## Beam break-up threshold in an EUV energy-recovery linac

In an energy-recovery linac that drives an EUV free-electron laser, each bunch passes the same cavity twice. A transverse kick on the first pass becomes an offset on the second, and the offset bunch can feed the mode that kicked it. The threshold current is where this feedback balances the cavity loss.

### Premises and conventions

1. One dipole mode of one thin cavity acts, with angular frequency $\omega$, wavenumber $k=\omega/c$ and quality factor $Q$. It is polarised along $x$, and its fields vanish at both ends of the path through the cavity.
2. Bunches of charge $q$ and spacing $t_b$ carry the average current $I=q/t_b$. They move at speed $c$ in the cavity, enter on axis on the first pass, return after a time $T$ and are dumped after the second pass.
3. A transverse momentum $p_x$ gained on the first pass gives the offset $x=M_{12}\,p_x/p$ on the second, where $p$ is the momentum just after the first pass.
4. Charges are written as positive. Reversing the sign of both the bunch and the particle charge leaves their product, which enters the result, unchanged.

The transverse voltage is $V(t)=\mathrm{Re}[A(t)e^{i\omega t}]$, defined so that a particle of charge $e$ receives $\Delta p_x=eV/c$. With stored energy $U$, the shunt impedance in ohms is defined by the peak voltage:

$$\frac{R}{Q}=\frac{|A|^2}{\omega U}. \tag{1}$$

### How an offset bunch drives the mode

For a particle entering at time $t$, the kick is $\Delta p_x=(e/c)\int(E_x-cB_y)\,dz$, with fields taken at time $t+z/c$. Faraday's law gives $\partial_tB_y=\partial_xE_z-\partial_zE_x$, so

$$\frac{\partial\Delta p_x}{\partial t}=e\int\left(\partial_z+\frac1c\partial_t\right)E_x\,dz-e\int\partial_xE_z\,dz .$$

The first integrand is the total derivative of $E_x$ along the path and integrates to zero by premise 1. The second term is $-\partial_x\Delta E$, where $\Delta E$ is the particle's energy gain. This is the Panofsky–Wenzel theorem. The dipole mode has no longitudinal voltage on axis and, to first order in $x$, a voltage proportional to $x$. Holding $A$ fixed during the passage therefore gives

$$\Delta E=e\,k\,x\,\mathrm{Im}[Ae^{i\omega t}]. \tag{2}$$

A bunch of charge $q$ takes the energy $qkx\,\mathrm{Im}[Ae^{i\omega t}]$ from the mode. Let it change $A$ by $\Delta A$. To first order in $q$, equation (1) requires

$$\frac{2\,\mathrm{Re}[A^*\Delta A]}{\omega(R/Q)}=-qkx\,\mathrm{Im}[Ae^{i\omega t}].$$

Maxwell's equations are linear, so $\Delta A$ does not depend on $A$, and the balance must hold for every $A$. Since $\mathrm{Im}[Ae^{i\omega t}]=\mathrm{Re}[iA^*e^{-i\omega t}]$,

$$\Delta A=-\frac{i}{2}\,q\,x\,k\,\omega\,\frac RQ\,e^{-i\omega t}. \tag{3}$$

### Closing the loop

A bunch on its second pass at time $t$ was kicked at $t-T$. Its offset is

$$x=\frac{eM_{12}}{pc}\,\mathrm{Re}\!\left[A(t-T)e^{i\omega(t-T)}\right].$$

Inserting this in (3) produces the product

$$e^{-i\omega t}x=\frac{eM_{12}}{2pc}\left[A(t-T)e^{-i\omega T}+A^*(t-T)e^{i\omega T}e^{-2i\omega t}\right].$$

Over $N$ bunches with nearly constant $A$, the first term adds up in proportion to $N$. The second contains a geometric sum of magnitude $|\sin(N\omega t_b)/\sin(\omega t_b)|\le1/|\sin\omega t_b|$. It is dropped under the premise that the relative change of $A$ per bunch spacing is small compared with $|\sin\omega t_b|$.

Without beam, $U$ decays as $e^{-\omega t/Q}$, so $A$ decays at the rate $\gamma=\omega/(2Q)$. Adding the beam, with $q/t_b=I$, gives

$$\dot A(t)=-\gamma A(t)-ig\,e^{-i\omega T}A(t-T),\qquad g=\frac{e\,I\,(R/Q)\,k\,\omega\,M_{12}}{4pc}. \tag{4}$$

The trial solution $A\propto e^{st}$ leads to

$$s+\gamma=-ig\,e^{-i\omega T}e^{-sT}. \tag{5}$$

### The first instability

If $\mathrm{Re}\,s\ge0$, the left side of (5) has magnitude at least $\gamma$ and the right side at most $|g|$. Hence every solution decays when $|g|<\gamma$. Roots with $\mathrm{Re}\,s\ge0$ also obey $|s|\le\gamma+|g|$, so none can arrive from infinity at finite current. As $I$ rises, instability must begin with a root on the imaginary axis.

Set $s=i\delta$ and $\theta=(\omega+\delta)T$. The real and imaginary parts of (5) are

$$\gamma=-g\sin\theta,\qquad \delta=-g\cos\theta. \tag{6}$$

Therefore $\delta=\gamma\cot\theta$, $g^2=\gamma^2+\delta^2$, and

$$\theta-\gamma T\cot\theta=\omega T. \tag{7}$$

The first relation in (6) requires $M_{12}\sin\theta<0$. The allowed values of $\theta$ form intervals of length $\pi$, separated by gaps of length $\pi$. In each interval the left side of (7) increases from $-\infty$ to $+\infty$, so there is one root.

Now let $M_{12}\sin\omega T<0$, so that $\omega T$ itself lies in an allowed interval. The cotangent is positive in the first half of that interval and negative in the second, so the root lies between $\omega T$ and the midpoint, or at the midpoint if $\omega T$ is there. It has $|\delta|T<\pi/2$. A root in any other interval has $|\delta|T>\pi$ and thus a larger $|g|$. The root in the interval of $\omega T$ is reached first.

It remains to show that this root moves towards growth. Write $w=s+\gamma$. Differentiating (5) gives $|g|\,ds/d|g|=w/(1+Tw)$, and on the imaginary axis

$$\mathrm{Re}\,\frac{w}{1+Tw}=\frac{\gamma+T(\gamma^2+\delta^2)}{(1+\gamma T)^2+(\delta T)^2}>0. \tag{8}$$

Every crossing goes from decay to growth, so a higher current does not restore stability. Solving $\gamma=-g\sin\theta$ for the current yields

$$I_{\rm th}=-\frac{2pc}{e\,(R/Q)\,Q\,k\,M_{12}\sin\theta}. \tag{9}$$

For $\gamma T/\sin^2\omega T\ll1$, equation (7) gives $\theta\approx\omega T+\gamma T\cot\omega T$, and hence $\sin\theta\approx\sin\omega T\,(1+\gamma T\cot^2\omega T)$. To leading order,

$$\boxed{I_{\rm th}=-\frac{2pc}{e\,(R/Q)\,Q\,k\,M_{12}\sin\omega T}},\qquad M_{12}\sin\omega T<0. \tag{10}$$

The first correction multiplies (10) by $1-\gamma T\cot^2\omega T$.

### Retuning the return optics

Consider a model linac whose return optics are retuned from $M_{12}=$ 10 m to 1 m at fixed $T$. All other inputs are assumed:

- mode frequency $\omega/2\pi=$ 2 GHz, $R/Q=$ 50 Ω and $Q=$ 10⁵;
- $pc=$ 10 MeV just after the first pass;
- accelerating frequency 1.3 GHz, with one bunch every 8 periods;
- a return time of 650 periods plus one half period, which reverses the accelerating phase for energy recovery;
- an operating current of 20 mA.

The return time is $T=$ 500.3846 ns, which gives $\sin\omega T=$ −0.993. Both values of $M_{12}$ are positive, so the sign condition in (10) is met. The wavenumber is $k=$ 41.9 m⁻¹.

The premises can be checked from the same inputs. The delay parameter is $\gamma T/\sin^2\omega T=$ 0.0319. For the averaging, $\gamma t_b=$ 3.87 × 10⁻⁴ compares with $|\sin\omega t_b|=$ 0.935.

| $M_{12}$ (m) | $I_{\rm th}$ from (10) (mA) | $I_{\rm th}$ from (7) and (9) (mA) |
|---|---|---|
| 10 | 9.613 | 9.609 |
| 1 | 96.13 | 96.09 |

Equation (7) does not contain the magnitude of $M_{12}$. The retuning therefore leaves $\theta$ unchanged and raises the threshold by the factor 10.

The plot below shows the threshold for $M_{12}=$ 10 m against the return phase $\omega T$, which a small shift of the mode frequency changes, with $k$ and $\gamma T$ held at their values in the model linac. The model linac lies near the middle of the allowed interval, where the threshold is lowest and (10) agrees with the full result. Towards the edges (10) rises too steeply and overestimates the threshold.

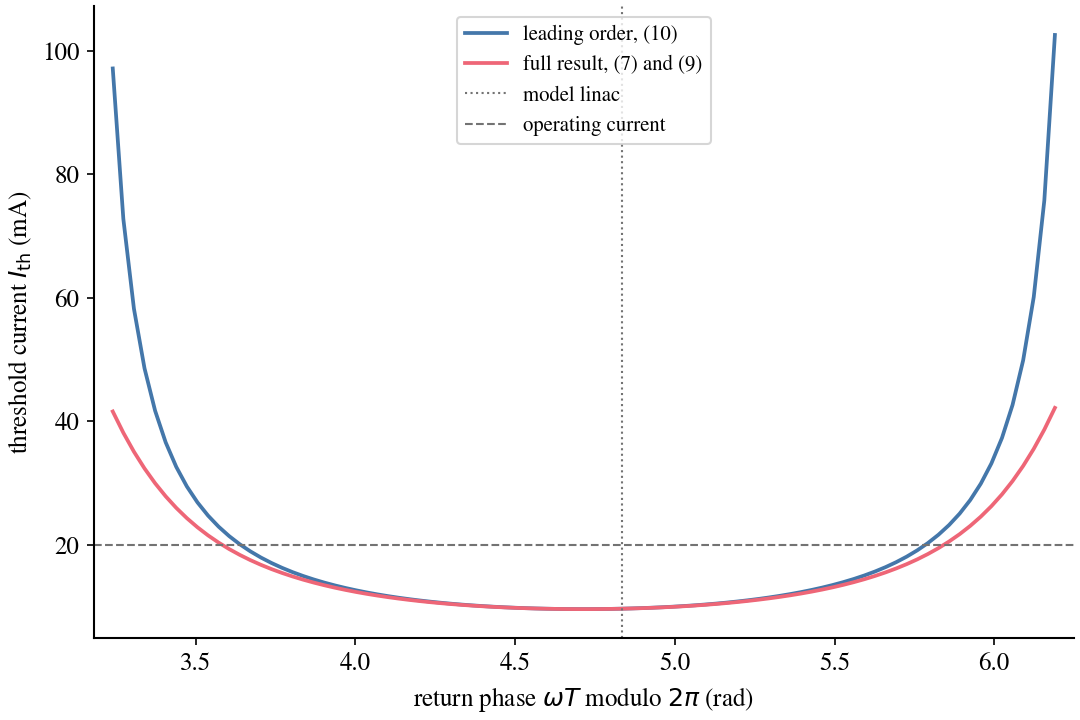

At the operating current the original optics are unstable. Equation (5) can be solved with the principal Lambert function $W_0$, defined by $W_0(y)e^{W_0(y)}=y$:

$$s=-\gamma+\frac1T\,W_0\!\left(-ig\,T\,e^{\gamma T-i\omega T}\right).$$

For $M_{12}=$ 10 m this root gives an amplitude growth time $1/\mathrm{Re}\,s=$ 15.7 µs. For $M_{12}=$ 1 m the operating current lies below the threshold, and the mode amplitude decays.